# Cost-optimal number of layers in a three-dimensional crosspoint stack

Adding a memory plane to a crosspoint stack spreads the shared cost over more bits, but it also adds a plane's cost and another chance of losing the whole stack. For a stack of $L$ planes with cost $C_0+C_1L$ and yield $e^{-aL}$, the cost per good bit is least at

$$
L_*=\frac{\sqrt{C_0^2+4C_0C_1/a}-C_0}{2C_1}.
$$

The derivation below establishes this minimum, its two limits and the corresponding rule for a whole number of planes.

## 1. Premises and conventions

The model rests on five premises.

1. **Cost.** Every stack that is started costs $C(L)=C_0+C_1L$, with $C_0>0$ and $C_1>0$. The shared cost $C_0$ does not depend on the number of planes. Each plane adds the same cost $C_1$. The full cost is incurred whether or not the stack turns out to be good.
2. **Capacity.** Each plane stores the same number $B$ of bits, so a good stack stores $BL$ bits.
3. **Defects.** The number of fatal defects in one plane follows a Poisson distribution with mean $a>0$. Different planes are statistically independent, and $a$ is the same for all of them.
4. **Acceptance.** A stack is good if none of its planes has a fatal defect. Otherwise all its bits are discarded.
5. **Shared part.** The shared part of the stack causes no yield loss.

The quantities $L$, $a$ and $B$ are pure numbers, while $C_0$ and $C_1$ are in the same currency. The parameters $C_0$, $C_1$, $a$ and $B$ are held fixed as $L$ varies. First $L$ is treated as a positive real variable; Section 7 restricts it to positive integers.

## 2. The cost per good bit

A Poisson variable with mean $a$ is zero with probability $e^{-a}$. This is the probability that one plane is free of fatal defects. By independence, the probability that all $L$ planes are free of them is the product

$$
Y(L)=\left(e^{-a}\right)^L=e^{-aL}.
$$

Suppose that $M$ independent stacks are started and that $K$ of them are good. The total cost is $M\,C(L)$, and the number of good bits is $K\,BL$. By the law of large numbers, $K/M$ tends to $Y(L)$ with probability one as $M\to\infty$. The cost per good bit therefore tends to

$$
f(L)=\frac{C(L)}{BL\,Y(L)}
=\frac{(C_0+C_1L)\,e^{aL}}{BL}.
$$

This is the function to be minimised. The number $B$ enters as a constant factor, so it affects the value of the minimum but not its position.

If premise 5 is replaced by a shared-part yield $Y_0$ that is independent of $L$ and of the defects in the planes, $f$ is multiplied by $1/Y_0$. This factor also leaves the position of the minimum unchanged.

## 3. Existence and uniqueness of the minimum

Since $f(L)>0$ and the logarithm is strictly increasing, $f$ and $\ln f$ have their minima at the same $L$. The logarithm is

$$
\ln f(L)=\ln(C_0+C_1L)+aL-\ln L-\ln B.
$$

Differentiation gives

$$
\frac{d\ln f}{dL}
=\frac{C_1}{C_0+C_1L}+a-\frac1L .
$$

The two fractions combine as

$$
\frac{C_1}{C_0+C_1L}-\frac1L
=\frac{C_1L-(C_0+C_1L)}{L(C_0+C_1L)}
=-\frac{C_0}{L(C_0+C_1L)},
$$

and hence

$$
\frac{d\ln f}{dL}=a-\frac{C_0}{L(C_0+C_1L)}.
$$

The first term is the relative cost increase caused by the loss of yield. The second is the relative saving from spreading the shared cost over more bits.

A second differentiation gives

$$
\frac{d^2\ln f}{dL^2}
=\frac{C_0(C_0+2C_1L)}{L^2(C_0+C_1L)^2}>0 .
$$

Thus $\ln f$ is strictly convex for $L>0$, and its slope is strictly increasing. As $L\to0^+$ the slope tends to $-\infty$; as $L\to\infty$ it tends to $a>0$. The slope is continuous, so it has exactly one zero. It is negative below this zero and positive above it, which makes the zero the unique global minimum on $L>0$.

## 4. Solution of the stationary condition

Setting the slope to zero gives

$$
aL_*(C_0+C_1L_*)=C_0 .
$$

Expansion and collection of terms yield the quadratic equation

$$
aC_1L_*^2+aC_0L_*-C_0=0 .
$$

Its two roots are

$$
L=\frac{-aC_0\pm\sqrt{a^2C_0^2+4aC_0C_1}}{2aC_1}.
$$

Their product is $-C_0/(aC_1)<0$, so one root is positive and the other negative. The positive root has the plus sign. Dividing its numerator and denominator by $a$ gives

$$
\boxed{
L_*=\frac{\sqrt{C_0^2+4C_0C_1/a}-C_0}{2C_1}
}
$$

because $\sqrt{a^2C_0^2+4aC_0C_1}/a=\sqrt{C_0^2+4C_0C_1/a}$ for $a>0$.

Multiplying numerator and denominator by $\sqrt{C_0^2+4C_0C_1/a}+C_0$ produces an equivalent form. The new numerator is $4C_0C_1/a$, and after cancellation

$$
L_*=\frac{2}{a\left[1+\sqrt{1+4C_1/(aC_0)}\right]} .
$$

This form contains no difference of nearly equal terms when $C_1/(aC_0)$ is small.

## 5. The cost balance at the optimum

Two dimensionless ratios simplify the discussion:

$$
r=\frac{C_1}{C_0},\qquad
m=\frac{C_1L_*}{C_0}=rL_* .
$$

The first compares the cost of one plane with the shared cost. The second compares the cost of all planes with the shared cost at the optimum. From the boxed result,

$$
m=\frac{\sqrt{1+4r/a}-1}{2}.
$$

Dividing the stationary condition by $C_0$ gives $aL_*(1+m)=1$, or

$$
aL_*=\frac1{1+m}=\frac{C_0}{C_0+C_1L_*}.
$$

At the optimum, the mean number of fatal defects per stack therefore equals the fraction of the stack cost that is shared. The yield there is

$$
Y(L_*)=\exp\left(-\frac1{1+m}\right).
$$

Since $m>0$, this yield lies between $e^{-1}$ and 1.

The least cost follows by substitution. With $C_0+C_1L_*=C_0(1+m)$ and $1/L_*=a(1+m)$,

$$
f(L_*)=\frac{aC_0}{B}(1+m)^2
\exp\left(\frac1{1+m}\right).
$$

## 6. The two limits

Substituting $L_*=m/r$ into $aL_*(1+m)=1$ gives

$$
m(1+m)=\frac ra=\frac{C_1}{aC_0}.
$$

The left side increases strictly with $m$ for $m>0$. Small and large values of $r/a$ therefore correspond to small and large values of $m$.

**Shared cost dominates at the optimum.** This is the limit $m\to0$, or equivalently $C_1/(aC_0)\to0$. The cost balance gives

$$
\frac{L_*}{1/a}=\frac1{1+m}\longrightarrow1,
\qquad
L_*\sim\frac1a .
$$

The planes then add so little to the stack cost that the optimum is set by the competition between capacity, proportional to $L$, and yield, $e^{-aL}$. Their product $Le^{-aL}$ has its maximum at $L=1/a$.

**Layer cost dominates at the optimum.** This is the limit $m\to\infty$, or equivalently $C_1/(aC_0)\to\infty$. The square of the ratio of $L_*$ to the proposed limiting form is

$$
\frac{L_*^2}{C_0/(aC_1)}
=arL_*^2
=\frac{am^2}{r}
=\frac{m^2}{m(1+m)}
=\frac{m}{1+m}.
$$

Taking the positive square root gives

$$
\frac{L_*}{\sqrt{C_0/(aC_1)}}
=\sqrt{\frac{m}{1+m}}\longrightarrow1,
\qquad
L_*\sim\sqrt{\frac{C_0}{aC_1}} .
$$

In this limit $aL_*=1/(1+m)$ tends to zero, so the yield at the continuous optimum tends to one.

For every finite positive $m$, both ratios are below one. Hence

$$
L_*<\frac1a
\qquad\text{and}\qquad
L_*<\sqrt{\frac{C_0}{aC_1}} .
$$

Each limiting form is thus an upper bound on the continuous optimum.

$C_1/(aC_0)$ alone determines the scaled optimum $aL_*$, which is plotted together with its two limiting forms, $1$ and $\sqrt{aC_0/C_1}$. The full result stays below both and passes from one to the other around their crossing at $C_1/(aC_0)=1$, where $aL_*=$ 0.618.

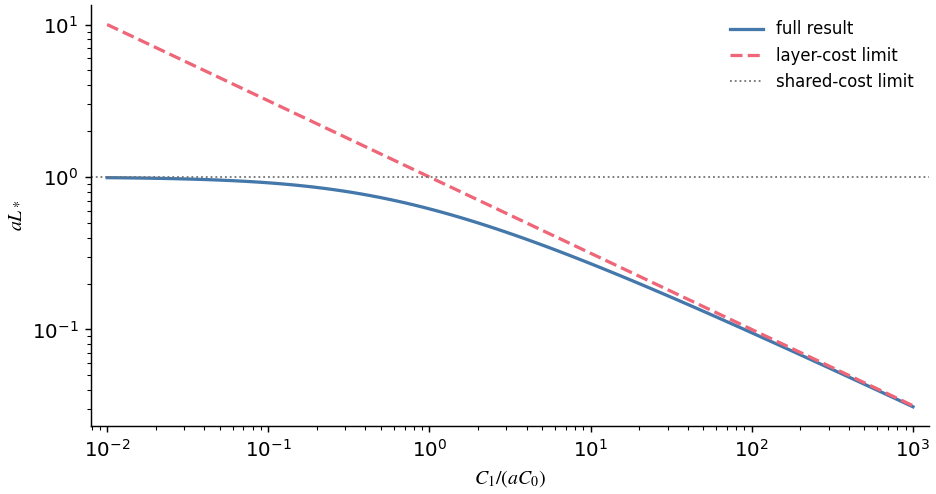

A physical stack also needs $L\ge1$. Since the slope of $\ln f$ increases with $L$, the condition $L_*\ge1$ holds precisely when the slope at $L=1$ is not positive:

$$
a-\frac1{1+r}\le0
\quad\Longleftrightarrow\quad
a(1+r)\le1 .
$$

The layer-dominated limit is compatible with this condition if, for example, $a\to0$ at fixed $r$. If instead $r\to\infty$ at fixed $a$, then $L_*\to0$, and the best physical stack has one plane.

## 7. A whole number of planes

For integer $n\ge1$, the effect of adding one plane follows from the cost ratio

$$
\frac{f(n+1)}{f(n)}
=e^a\,\frac{n[1+r(n+1)]}{(n+1)(1+rn)} .
$$

The numerator of the fraction can be written as

$$
n[1+r(n+1)]=(n+1)(1+rn)-1,
$$

since both sides equal $n+rn^2+rn$. Therefore

$$
\frac{f(n+1)}{f(n)}
=e^a\left[1-\frac1{(n+1)(1+rn)}\right].
$$

An additional plane does not lower the cost when this ratio is at least one. Rearrangement gives the condition

$$
(n+1)(1+rn)\ge\frac1{1-e^{-a}} .
$$

Expanding the left side, subtracting the right side and using $1/(1-e^{-a})-1=1/(e^a-1)$ turns this into

$$
rn^2+(1+r)n-\frac1{e^a-1}\ge0 .
$$

The quadratic expression increases for $n>0$ and is negative at $n=0$. It has one positive zero,

$$
\nu=\frac{\sqrt{(1+r)^2+4r/(e^a-1)}-(1+r)}{2r}.
$$

The cost falls from $n$ to $n+1$ planes if $n<\nu$ and rises if $n>\nu$. The least cost is therefore reached at

$$
N=\lceil\nu\rceil,
$$

where $\lceil\nu\rceil$ is the smallest integer not below $\nu$. Because $\nu>0$, this rule gives $N\ge1$. If $\nu$ is itself an integer, $\nu$ and $\nu+1$ planes have the same least cost, and the rule selects the smaller number.

The integer and continuous results are closely linked. The cost ratio above also holds for real $n>0$, so $f(\nu)=f(\nu+1)$. Strict convexity of $\ln f$ then places its minimum between these points:

$$
\nu<L_*<\nu+1 .
$$

Since $\nu\le N<\nu+1$ as well, $N$ and $L_*$ differ by less than one plane.

## 8. Sensitivity to the parameters

The logarithm of $aL_*(1+rL_*)=1$ is

$$
\ln a+\ln L_*+\ln(1+rL_*)=0 .
$$

Its differential, with $rL_*=m$, is

$$
d\ln a+d\ln L_*
+\frac{m}{1+m}\left(d\ln r+d\ln L_*\right)=0 .
$$

Solving for $d\ln L_*$ gives

$$
d\ln L_*=
-\frac{1+m}{1+2m}\,d\ln a
-\frac{m}{1+2m}\,d\ln r .
$$

Both coefficients are negative: a larger defect mean or a larger relative plane cost reduces the optimal number of planes. The magnitude of the first coefficient falls from 1 to $1/2$ as $m$ runs from 0 to infinity. That of the second rises from 0 to $1/2$.

The curvature at the minimum determines the cost of a small departure from $L_*$. In terms of $r$, the second derivative in Section 3 is $(1+2rL)/[L^2(1+rL)^2]$. At $L_*$, where $L_*(1+m)=1/a$, it becomes $a^2(1+2m)$. The first derivative vanishes there, so Taylor's theorem gives

$$
\frac{f(L_*+\delta)}{f(L_*)}
=1+\frac{a^2(1+2m)}2\,\delta^2+O(\delta^3)
\qquad(\delta\to0).
$$

## 9. Numerical illustration: stacked Ge₂Sb₂Te₅ planes

Consider a model stack of Ge₂Sb₂Te₅ memory planes with the given cost ratio $C_1/C_0=$ 0.3 and the given defect mean $a=$ 0.03 per plane. The material enters the calculation through these two parameters.

The ratio that controls the two limits is $C_1/(aC_0)=$ 10. The continuous optimum is

$$
L_*=\frac{\sqrt{1+4r/a}-1}{2r},
$$

which evaluates to 9.005 planes. At this point the planes together cost $m=$ 2.70 times the shared cost. The shared-cost limit $1/a$ would give 33.3 planes, and the layer-cost limit $\sqrt{C_0/(aC_1)}$ would give 10.5 planes. Both exceed $L_*$, as the bounds in Section 6 require.

For a whole number of planes, the formula in Section 7 gives $\nu=$ 8.52. Rounding up yields $N=$ 9 planes. The dimensionless cost per good bit,

$$
\frac{B f(n)}{C_0}=\frac{(1+rn)e^{an}}n,
$$

confirms this choice against its neighbours:

- 8 planes: 0.54028
- 9 planes: 0.53854
- 10 planes: 0.53994

The stack with $N$ planes has a yield of 76.3 percent. Its cost per good bit is 0.402 times that of a single-plane stack with the same parameters. The cost-optimal stack in this model therefore has 9 Ge₂Sb₂Te₅ planes.